Truncated Coulomb kernels for slabs and wires: comments on a polar sheet

On what is cut. Gaussian units are used, so e² stands for the e²/4πε₀ of SI. A kernel v(G) is the integral of exp(−iG·r)/r over a chosen region of separations r; over all space it is 4π/G². A density with plane-wave components ρ(G) has the potential Σ v(G)ρ(G) exp(iG·r). Here G is a reciprocal lattice vector of the supercell plus the wave vector of the perturbation, which lies along the slab or wire. The cut restricts the separation of two charges, wherever in the cell they sit.

On the missing sine. Let g > 0 be the length of the in-plane part of G and Gz its normal component, so that G² = g² + Gz². The in-plane transform of 1/r is (2π/g) exp(−g|z|). Integrating it against cos(Gz z) over |z| < b gives

v = (4π/G²) {1 + exp(−gb) [(Gz/g) sin(Gz b) − cos(Gz b)]}.

In a cell of height L, Gz = 2πn/L with integer n. The choice b = L/2 removes the sine at these points and leaves

v = (4π/G²) [1 − exp(−gL/2) cos(Gz L/2)],   (1)

where the cosine equals (−1)ⁿ. Between the lattice points the sine term has to be kept.

On the smallest model. Take one sheet of zero thickness per cell, at z = 0, carrying one charge wave σ exp(igx). Its components are σ/L for every n. The potential at height z is therefore σ w(z) exp(igx), with

w(z) = (1/L) Σₙ v exp(iGz z).

Two sums are needed. With y = gL/2 and |z| ≤ L/2,

(1/L) Σₙ (4π/G²) exp(iGz z) = (2π/g) cosh(y − g|z|)/sinh y,   (2)

(1/L) Σₙ (−1)ⁿ (4π/G²) exp(iGz z) = (2π/g) cosh(gz)/sinh y.

The first is the potential of the sheet and all its images, the geometric series Σₘ (2π/g) exp(−g|z − mL|). The second is the first shifted by L/2. Because

cosh(y − g|z|) − exp(−y) cosh(gz) = exp(−g|z|) sinh y,

the kernel (1) gives

w(z) = (2π/g) exp(−g|z|).   (3)

This is the potential of the isolated sheet, and L has dropped out. The uncut kernel gives w(0) = (2π/g) coth(gL/2) instead. Its error is governed by the product gL, so no fixed amount of vacuum removes it as g → 0.

On the vacuum that is still needed. The charge of any slab is a superposition of such sheets and waves. By (3), its interaction is that of the isolated slab if the thickness of the whole charge distribution is at most L/2. Beyond that the period of w takes over: two sheets a distance d apart, with L/2 < d < L, receive the factor exp[−g(L − d)] in place of exp(−gd).

On the limit 2πL/g. The n = 0 term of (1) expands as

v = 2πL/g − πL²/2 + O(g).

Divided by L, its leading part is the two-dimensional interaction 2π/g. The other terms stay finite and tend to 2L²/(πn²) for odd n and to zero for even n. The sum of 1/n² over odd n of both signs is π²/4, so at z = 0 they cancel the constant −πL²/2, as (3) requires.

On neutrality. The divergent part 2π/g does not depend on z. In the energy it multiplies the square of the summed sheet charge, and for a neutral stack it drops out. Two uniform sheets ±σ at a distance d ≤ L/2 have the energy per area

lim σ² [w(0) − w(d)] = 2πσ²d   (g → 0),

that of a plate capacitor. The uncut sum (2) gives 2πσ²d(1 − d/L). Neutrality thus removes the divergence with either kernel, and the cut also removes the term in 1/L.

On turning the sheet into a phonon. Model a monolayer of the h-BN kind by the same sheet, with two ions per area A, reduced mass μ and in-plane Born charges ±Ze. Assume that short-range forces give the relative in-plane displacement u the frequency ω₀ and that the electrons have an in-plane polarizability χ per area, both isotropic and independent of wave vector. The sheet is continuous and the field electrostatic, so g equals the phonon wave number q.

A transverse wave carries no charge and stays at ω₀. A longitudinal wave has the dipole per area P = Zeu/A + χE, the charge σ = −iqP and the in-plane field E = −q²w(0)P. Eliminating P and E from μω²u = μω₀²u − ZeE gives

ω² = ω₀² + SQ/(1 + r₀Q),   (4)

with S = 2πZ²e²/(μA), r₀ = 2πχ and Q = q²w(0)/2π. The kernel enters through Q alone:

cut: Q = q,
uncut: Q = q coth(qL/2).

On what survives at q = 0. The phonon charge is proportional to q and enters squared, so the divergence 2π/q leaves a term linear in q. With the cut kernel the longitudinal branch starts at ω₀ with the slope S/(2ω₀). With the uncut kernel Q tends to 2/L, and

ω² − ω₀² → 2S/(L + 2r₀) = 4πZ²e²/(μALε),   ε = 1 + 4πχ/L.

This is the longitudinal–transverse splitting of a three-dimensional crystal with cell volume AL and electronic dielectric constant ε, namely the stack of images.

On the size of the effect. Take ion masses of 11 and 14 amu. Assume a hexagonal lattice with a = 0.25 nm and A = √3a²/2, and assume Z = 2.5, r₀ = 0.8 nm and ħω₀ = 170 meV. The results belong to this model. Equation (4) gives the following splittings ħ(ω − ω₀) in meV.

q (nm⁻¹) | cut, any L | uncut, L = 2 nm | uncut, L = 8 nm
→ 0 | 0 | 11.21 | 4.29
0.02 | 0.41 | 11.22 | 4.30
0.1 | 1.92 | 11.23 | 4.47
0.5 | 7.29 | 11.69 | 7.48
2 | 15.35 | 15.55 | 15.35

The isolated branch starts with a group velocity of 31.7 km/s. To bring the splitting at q → 0 down to 1 meV by vacuum alone, the cell would need a height of 40.0 nm.

As the wave number q falls, the splitting ħ(ω − ω₀) from (4), plotted for the same S, r₀ and ω₀ as in the table, goes linearly to zero with the cut kernel. With the uncut kernel it levels off at 11.21 meV for L = 2 nm and at 4.29 meV for L = 8 nm. The uncut curves join the isolated branch only where qL is large, so more vacuum moves the error to smaller q without removing it.

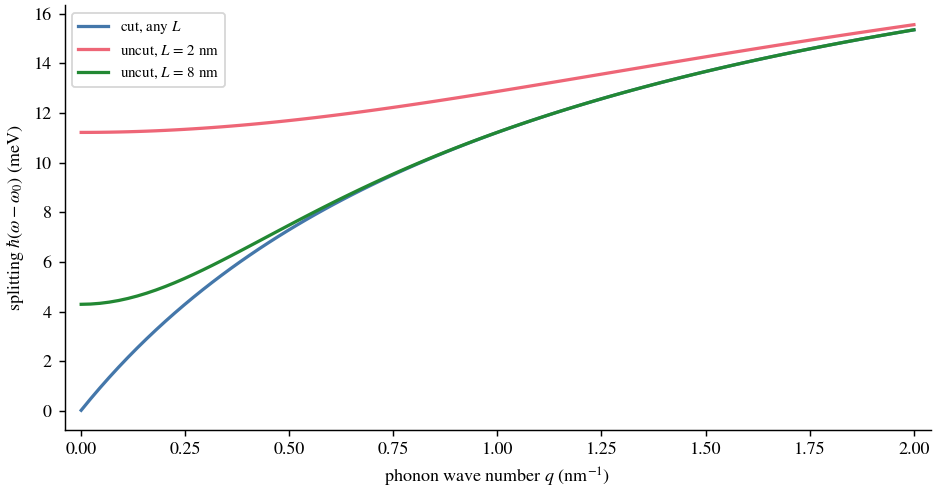

On the wire kernel. Let k > 0 be the magnitude of the axial part of G and p that of the transverse part, so that G² = p² + k². The axial transform of 1/r at transverse distance s is 2K₀(ks); J and K denote Bessel and modified Bessel functions. Cutting at s = R gives v = 4π ∫ s J₀(ps) K₀(ks) ds, taken from 0 to R. The product G² s J₀K₀ is the derivative of s(pJ₁K₀ − kJ₀K₁), which tends to −1 at s = 0. Hence

v = (4π/G²) [1 + pR J₁(pR) K₀(kR) − kR J₀(pR) K₁(kR)].   (5)

The counterpart of the sheet is one line per cell, on a square lattice of side L, carrying a charge wave of amplitude λ. By Poisson summation, (5) gives the sum of the potentials 2λK₀ of those lines that lie within R of the field point. For s < R < L − s this is the single term 2λK₀(ks). A wire whose charge has the diameter D is therefore isolated if D < R < L − D.

On the logarithm. At p = 0 and small k, (5) becomes

v ≈ −2πR² [ln(kR/2) + γ − 1/2],

with γ Euler's constant. The divergent part, −2πR² ln(kR), is the area of the disc times the one-dimensional interaction −2 ln(kR). In contrast to the slab, terms with p ≠ 0 diverge too: they contain −(4πR/p) J₁(pR) ln(kR). Together these parts form the transform of the constant −2 ln(kR) on the disc. Inside an isolated wire that constant multiplies the total charge per length, so it cancels for a neutral wire. For two lines ±λ at distances s₁ and s₂ from the field point, both satisfying the condition above, the potential is

2λ [K₀(ks₁) − K₀(ks₂)] → 2λ ln(s₂/s₁)   (k → 0),

which is finite and contains neither R nor L.